# Most penetrating particle size: the strong-slip assumption

## Result and premises

Take a fibrous filter in a titania-laden exhaust line at fixed temperature and reduced pressure. The particles are modelled as spheres of diameter $d$, the gas meets the fibres at speed $U$, and capture is by diffusion and interception alone. The two single-fibre efficiencies add:

$$E(d)=A\,U^{-2/3}d^{-4/3}+B\,d^2 ,$$

with $A,B>0$ independent of $d$ and $U$. Penetration is $\exp(-\kappa E)$ with $\kappa>0$ independent of $d$, so the most penetrating size minimises $E$. Setting $dE/dd=0$ gives

$$d_0=\left(\frac{2A}{3B}\right)^{3/10}U^{-1/5}.$$

Since $dE/dd$ is negative below $d_0$ and positive above it, this is the minimum. There, diffusion contributes $3/2$ times as much as interception.

## Where strong slip enters

The assumption sits in the exponent $-4/3$. Let the diffusion efficiency be $C\,(D/Ud_f)^{2/3}$ and the interception efficiency $G\,(d/d_f)^2$, where $d_f$ is the fibre diameter and $C,G$ are constants. The particle diffusivity is

$$D=\frac{k_BT\,C_c}{3\pi\mu d},\qquad C_c=1+\frac{2\lambda}{d}\left[a+b\,e^{-g d/(2\lambda)}\right],$$

with gas viscosity $\mu$, mean free path $\lambda$ and slip coefficients $a,b,g$. For $d\ll2\lambda$, the leading term is $C_c\simeq 2\lambda(a+b)/d$. Then

$$D\simeq\frac{K}{d^2},\qquad K=\frac{2k_BT\lambda(a+b)}{3\pi\mu},$$

and $D^{2/3}$ supplies $d^{-4/3}$. Comparing coefficients gives $A=C(K/d_f)^{2/3}$ and $B=G/d_f^2$, so

$$d_0=d_f\left(\frac{2C}{3G}\right)^{3/10}\left(\frac{K}{U d_f^3}\right)^{1/5}.$$

## The first correction

Expand the exponential one order further:

$$C_c=\frac{2\lambda(a+b)}{d}\left[1+\frac d\ell+\dots\right],\qquad \ell=\frac{2\lambda(a+b)}{1-bg}.$$

For $bg<1$ the length $\ell$ is positive, and the correction raises the diffusivity. Define $s=d_0/\ell$ and $y=d/d_0$. In units of the uncorrected diffusion efficiency at $d_0$, the total becomes

$$f(y)=y^{-4/3}(1+sy)^{2/3}+\tfrac23y^2 .$$

The condition $f'(y)=0$ can be written as

$$y^{10/3}=(1+sy)^{2/3}\left[1-\frac{sy}{2(1+sy)}\right].$$

To first order in $s$, the first factor is $1+2s/3$: more diffusion moves the minimum to larger particles. The second is $1-s/2$: diffusion now falls less steeply with size, which moves the minimum back. Their product is $1+s/6$, and the power $3/10$ gives

$$\boxed{d_1=d_0\left(1+\frac{s}{20}\right)=d_0\left(1+\frac{d_0}{20\,\ell}\right)}$$

The minimum efficiency responds more strongly. Because $f$ is stationary at the minimum, the shift in $y$ does not change it to first order. Diffusion supplies $3/5$ of the total and grows by $2s/3$, hence

$$E_1=E_0\left(1+\frac{2s}{5}\right).$$

The ratio of diffusion to interception at the minimum becomes $\frac32(1+s/2)$.

## Size in the titania model

The carrier gas is at 300 K and 10000 Pa, with molecular mass $m$ = 28 amu and an assumed viscosity of 1.8 × 10⁻⁵ Pa s. The mean free path follows the convention

$$\lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}},$$

which gives 673 nm. The filter has $d_f$ = 5000 nm and $U$ = 5 cm/s. The assumed model coefficients are $C$ = 2.5, $G$ = 1, $a$ = 1.25, $b$ = 0.4 and $g$ = 1.1.

These inputs give $\ell$ = 3970 nm and $s$ = 0.143. The table compares strong slip, the first correction and a numerical minimisation with the complete expression for $C_c$.

| Quantity at the minimum | Strong slip | First correction | Complete $C_c$ |
|---|---:|---:|---:|
| Diameter (nm) | 566.5 | 570.6 | 569.9 |
| Single-fibre efficiency | 0.03210 | 0.03393 | 0.03416 |
| Diffusion/interception | 1.500 | 1.607 | 1.630 |

The first correction moves the most penetrating size by 0.71 percent and raises the minimum efficiency by 5.7 percent. Both corrected values lie within 1 percent of those from the complete $C_c$.

The single-fibre efficiency $E$ is plotted against particle diameter for strong slip and for the complete $C_c$, with the gas held at 300 K and 10000 Pa, $U$ = 5 cm/s and $d_f$ = 5000 nm. The complete curve lies above the strong-slip curve, yet its minimum stays close to the marked $d_0$.

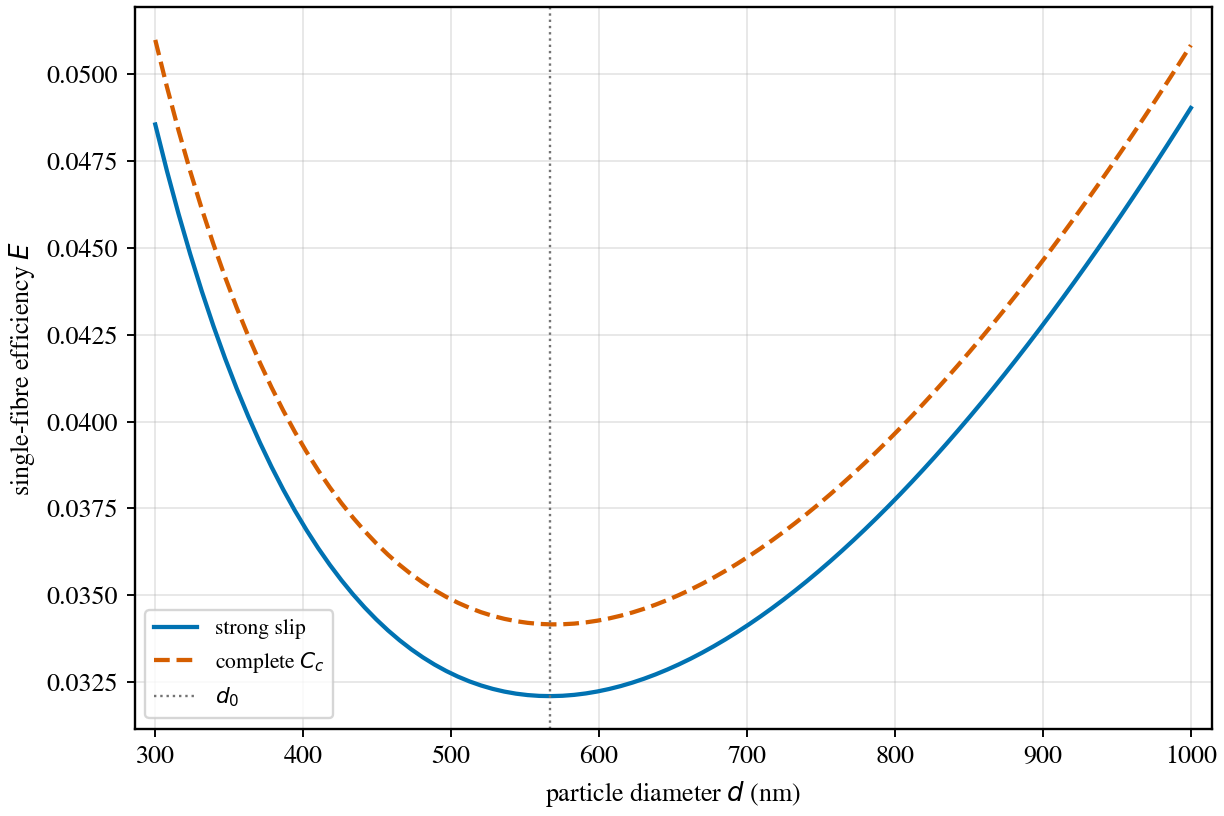

Titania enters this model through the particle diameter; its density does not appear, because inertial capture and settling were excluded at the start. The numbers therefore belong to the model with the stated coefficients. Within it, the strong-slip formula locates the minimum more accurately than it predicts the efficiency there.